## Appendix: The small-radius assumption in the onset voltage of a needle source

A needle wetted by liquid bismuth faces a flat extractor across a vacuum gap. Let $r$ be the apex radius of the liquid surface, $d$ the distance from apex to extractor, $V$ the voltage between them and $\gamma$ the surface tension. Onset is defined as the voltage at which the outward electric stress at the apex equals the capillary pressure, with the liquid at zero pressure relative to the vacuum:

$$\frac{\varepsilon_0E^2}{2}=\frac{2\gamma}{r}\quad\Rightarrow\quad E=2\sqrt{\frac{\gamma}{\varepsilon_0 r}} .$$

For $r\ll d$, the apex field $E=V/[(r/2)\ln(4d/r)]$ gives

$$V_0=L\sqrt{\frac{\gamma r}{\varepsilon_0}},\qquad L=\ln\frac{4d}{r}.$$

The assumption $r\ll d$ enters through this field, not through the stress balance.

### Field at finite $r/d$

Take the liquid surface as a conducting hyperboloid, the extractor as the infinite plane $z=0$, and the gap as free of space charge. With $\rho$ the distance from the axis, the surface is

$$\frac{z^2}{d^2}-\frac{\rho^2}{dr}=1,\qquad z>0.$$

Its apex lies at $z=d$ and has radius of curvature $r$. Its foci lie at $z=\pm a$, with $a^2=d(d+r)$. Define

$$\eta=\frac{\sqrt{\rho^2+(z+a)^2}-\sqrt{\rho^2+(z-a)^2}}{2a}.$$

The plane is $\eta=0$ and the liquid surface is $\eta=\eta_0=d/a=(1+r/d)^{-1/2}$. For a potential that depends on $\eta$ alone, Laplace's equation reduces to $\frac{d}{d\eta}\left[(1-\eta^2)\frac{d\phi}{d\eta}\right]=0$, so

$$\phi=V\,\frac{\operatorname{artanh}\eta}{\operatorname{artanh}\eta_0}.$$

On the axis between plane and apex, $\eta=z/a$. Differentiating at $z=d$ and using $a(1-\eta_0^2)=r\eta_0$ gives the field magnitude

$$E=\frac{V}{r\,\eta_0\operatorname{artanh}\eta_0}.$$

The stress balance then yields

$$V_{\rm on}=2\sqrt{\frac{\gamma r}{\varepsilon_0}}\;\eta_0\operatorname{artanh}\eta_0 .$$

### First correction

Put $s=r/d$. The two factors are

$$\eta_0=1-\frac{s}{2}+O(s^2),$$

$$\operatorname{artanh}\eta_0=\frac{L}{2}+\ln\frac{1+\sqrt{1+s}}{2}=\frac{L}{2}+\frac{s}{4}+O(s^2).$$

Setting $\eta_0=1$ in the prefactor and dropping $s/4$ recovers $V_0$. Keeping both terms of first order in $s$ gives

$$V_{\rm on}= V_0\left[1-\frac{r}{2d}\left(1-\frac{1}{L}\right)+O(s^2)\right].$$

The prefactor lowers the onset voltage and the logarithm raises it. For $L>1$ the first effect is the larger, so the first correction is negative.

The plot below shows the change in onset voltage relative to $V_0$ as a function of $r/d$, for the full hyperboloidal field and for the first correction alone; $\gamma$ cancels from both curves. They merge at small $r/d$, while at larger values the first correction overstates the reduction. At $r/d=1/2$ it gives −13.0 %, against −9.99 % from the full field.

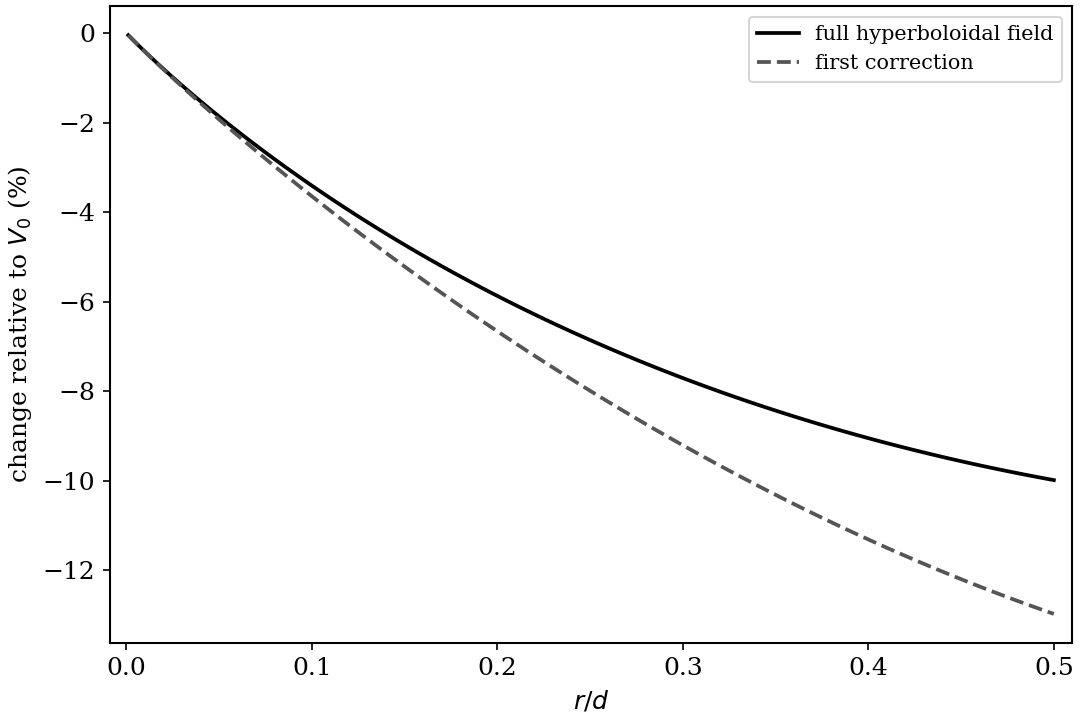

### Size for the bismuth needle

For $r=$ 3 µm and $d=$ 1 mm, $L=$ 7.195. The first correction is −0.129 % of $V_0$. This fraction depends on the geometry alone, since $\gamma$ cancels.

A voltage requires a value of $\gamma$. With an assumed surface tension of 0.4 N/m, the model gives:

| Quantity | Value (V) |
|---|---:|
| $V_0$ | 2648.95 |
| First correction | -3.42 |
| $V_{\rm on}$ from the full hyperboloidal field | 2645.53 |

The first correction accounts for the difference between $V_{\rm on}$ and $V_0$ to within 7.5 mV.